Dear colleague,

Suppose you compress the bond of LiH or LiF, apply a field along it, or let LiF share its π electrons. Which way, and how far, do the charge on lithium, its oxidation state and the reliability of that assignment move?

**Occupations come in pairs**

Take a closed-shell determinant in a finite orthonormal basis, each function belonging either to Li (fragment A) or to its partner X = H or F (fragment B). The density matrix of one spin is a projector:

$$P=\begin{pmatrix}P_A&C\\ C^\dagger&P_B\end{pmatrix},\qquad P^2=P.$$

The eigenvectors of $P_A$ and $P_B$ are the effective atomic orbitals, and the eigenvalues are their occupations. Two blocks of $P^2=P$ read

$$CC^\dagger=P_A(1-P_A),\qquad P_BC^\dagger=C^\dagger(1-P_A).$$

If $P_Au=\lambda u$ with $u$ normalised, then $C^\dagger u$ has squared norm $\lambda(1-\lambda)$, so $0\le\lambda\le1$. Unless it vanishes, $C^\dagger u$ is an eigenvector of $P_B$ with eigenvalue $1-\lambda$. The argument also runs from B to A, so fractional occupations pair as $\lambda$ and $1-\lambda$. Define the polarity $q$ of a pair by writing it as $(1-q)/2$ on Li and $(1+q)/2$ on X.

Now rank all occupations and give one electron to each of the highest $N=\operatorname{tr}P$. Since each pair sums to one, this rounding fills the orbitals of occupation 1 and the larger member of each pair, provided no $q$ vanishes. The oxidation state is the nuclear charge minus the electrons so assigned, counting both spins. The last occupied (LO) and first unoccupied (FU) orbitals form the least polar pair. The reliability index, defined by the first equality, is therefore

$$R=100\min\left(1,\lambda_{\rm LO}-\lambda_{\rm FU}+\tfrac12\right)=100\min\left(1,|q|_{\min}+\tfrac12\right).$$

**A model for both molecules**

Let two electrons occupy a σ bond between a Li orbital and an X orbital lying $\Delta$ lower, coupled by $-t$ with $t>0$. The Li 1s and F 1s, 2s and 2pπ orbitals stay filled and uncoupled. With Li first, the Hückel matrix and its ground-state projector are

$$h=\begin{pmatrix}\Delta/2&-t\\ -t&-\Delta/2\end{pmatrix},\qquad P_\sigma=\frac12-\frac{h}{W},\qquad W=\sqrt{\Delta^2+4t^2},$$

because $h^2=W^2/4$. The diagonal of $P_\sigma$ gives $q=\Delta/W$. Lithium holds $2+(1-q)$ electrons, so its charge, in units of the elementary charge $e$, is $Q=q$. For $\Delta>0$, rounding gives the ionic states, +1 for Li and −1 for X. The index saturates at $q=1/2$, where $\Delta=2t/\sqrt3$.

I assume $\Delta$ = 2 eV for LiH and 8 eV for LiF, with $t$ = 2 eV and bond length $d$ = 1.6 Å for both. I also assume that $t\propto d^{-2}$ and that $\Delta$ is independent of $d$ at zero field. All numbers below belong to this model. LiH starts at $q$ = 0.447 and $R$ = 94.7; LiF starts at $q$ = 0.894 and $R$ = 100.

**Predictions by reasoning**

Differentiating $q=\Delta/W$ gives

$$\delta q=q(1-q^2)\left(\frac{\delta\Delta}{\Delta}-\frac{\delta t}{t}\right).$$

*Compression* raises $t$ and returns electrons to Li, so $Q$ falls: $\delta Q=2q(1-q^2)\,\delta d/d$. LiF lies near the ionic limit, where this coefficient vanishes, and LiH responds 2.0 times as strongly.

*A field* $\mathcal E$ pointing from X to Li pushes electrons toward X, so $Q$ rises. With the nuclei fixed and the position operator taken diagonal at the nuclear sites, $\delta\Delta=e\mathcal Ed$ and

$$\delta Q=(1-q^2)^{3/2}\,\frac{e\mathcal Ed}{2t}.$$

At equal $t$ the less polar bond responds more, here by a factor of 8.0. Reversing the field reverses the sign.

For both changes, $\delta R=100\,\delta q$ while $0<q<1/2$, and $\delta R=0$ while $q>1/2$. You should thus find the index of LiH following its charge and that of LiF staying fixed.

*A π channel* in LiF couples each of the two filled F 2pπ orbitals, by $-t_\pi$, to an empty Li orbital lying $\Delta_\pi$ higher. This adds two pairs per spin, of polarity $q_\pi=\Delta_\pi/\sqrt{\Delta_\pi^2+4t_\pi^2}$. The charge falls:

$$\delta Q=-2(1-q_\pi)\simeq-4t_\pi^2/\Delta_\pi^2,$$

to leading order in $t_\pi/\Delta_\pi$. As long as $q_\pi>q$, the σ pair still supplies LO and FU, so $R$ is unchanged.

**The calculation**

Take a compression of 5%, a field of 1 V/nm, and assumed values $\Delta_\pi$ = 10 eV and $t_\pi$ = 1 eV, for which $q_\pi$ = 0.981. The full values come from recomputing the polarities after each separate change.

| Change | Molecule | $\delta Q$, leading order | $\delta Q$, full | New $R$ |
|---|---|---|---|---|
| Compression | LiH | -0.0358 | -0.0359 | 91.1 |
| Compression | LiF | -0.0179 | -0.0197 | 100 |
| Field from X to Li | LiH | 0.0286 | 0.0279 | 97.5 |
| Field from X to Li | LiF | 0.0036 | 0.0035 | 100 |
| Field from Li to X | LiH | -0.0286 | -0.0293 | 91.8 |
| Field from Li to X | LiF | -0.0036 | -0.0037 | 100 |
| π channel | LiF | -0.0400 | -0.0388 | 100 |

The signs are as predicted, and lithium remains +1 in every row. The π channel moves more charge in LiF than compression does in LiH, yet leaves $R$ untouched: you cannot infer a constant charge from a constant index.

To saturate the index of LiH, stretch its bond by the factor $\sqrt{2t/(\sqrt3\,\Delta)}$, evaluated with the starting values, that is by 7.46%. To change its oxidation state, you must reverse the sign of $\Delta$, which takes a field from Li to H exceeding $\Delta/(ed)$ = 12.5 V/nm. At that threshold $Q$ passes continuously through zero, $R$ touches its minimum of 50, and the oxidation state of lithium jumps from +1 to −1.

LiH and LiF are compared in the plot through the charge $Q$ and the index $R/100$ against the field, counted positive from X to Li, with $t$ = 2 eV, $d$ = 1.6 Å and zero-field $\Delta$ = 2 and 8 eV, respectively. The charge in LiH passes smoothly through zero at −12.5 V/nm, where its index has a cusp, and the index saturates once $Q$ reaches $1/2$. In LiF you see the charge change while the index stays at 100 over the whole range shown.

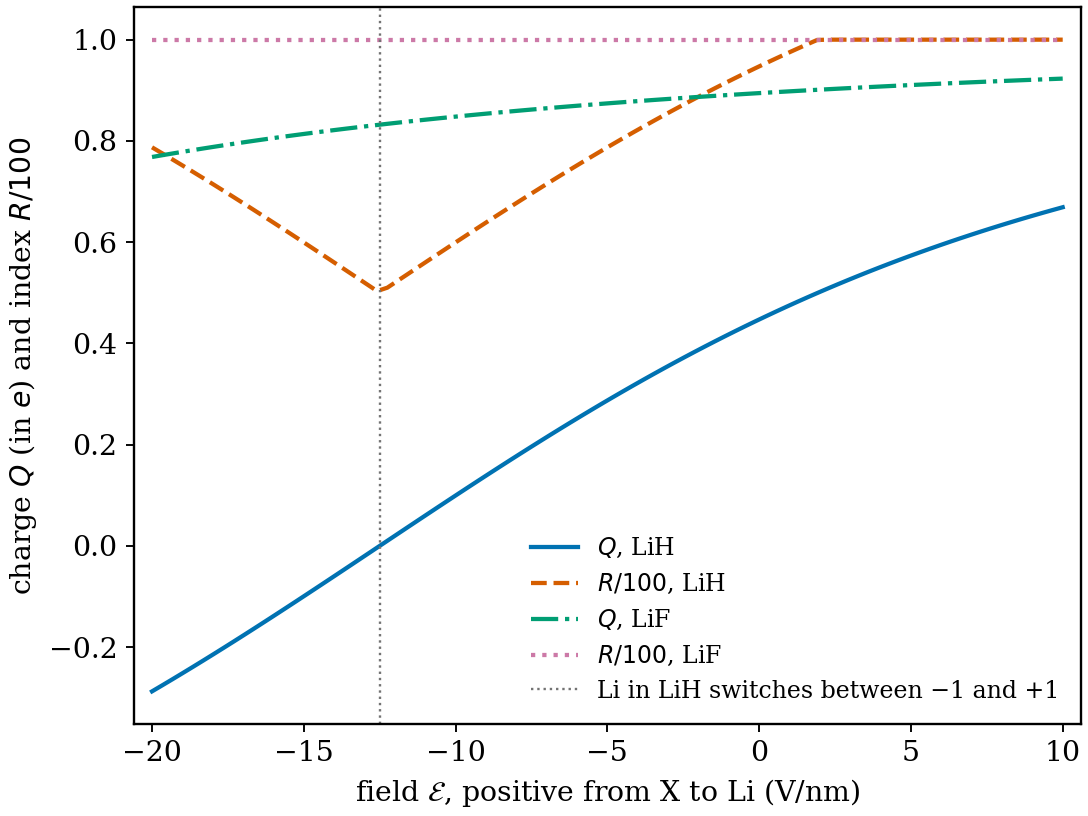

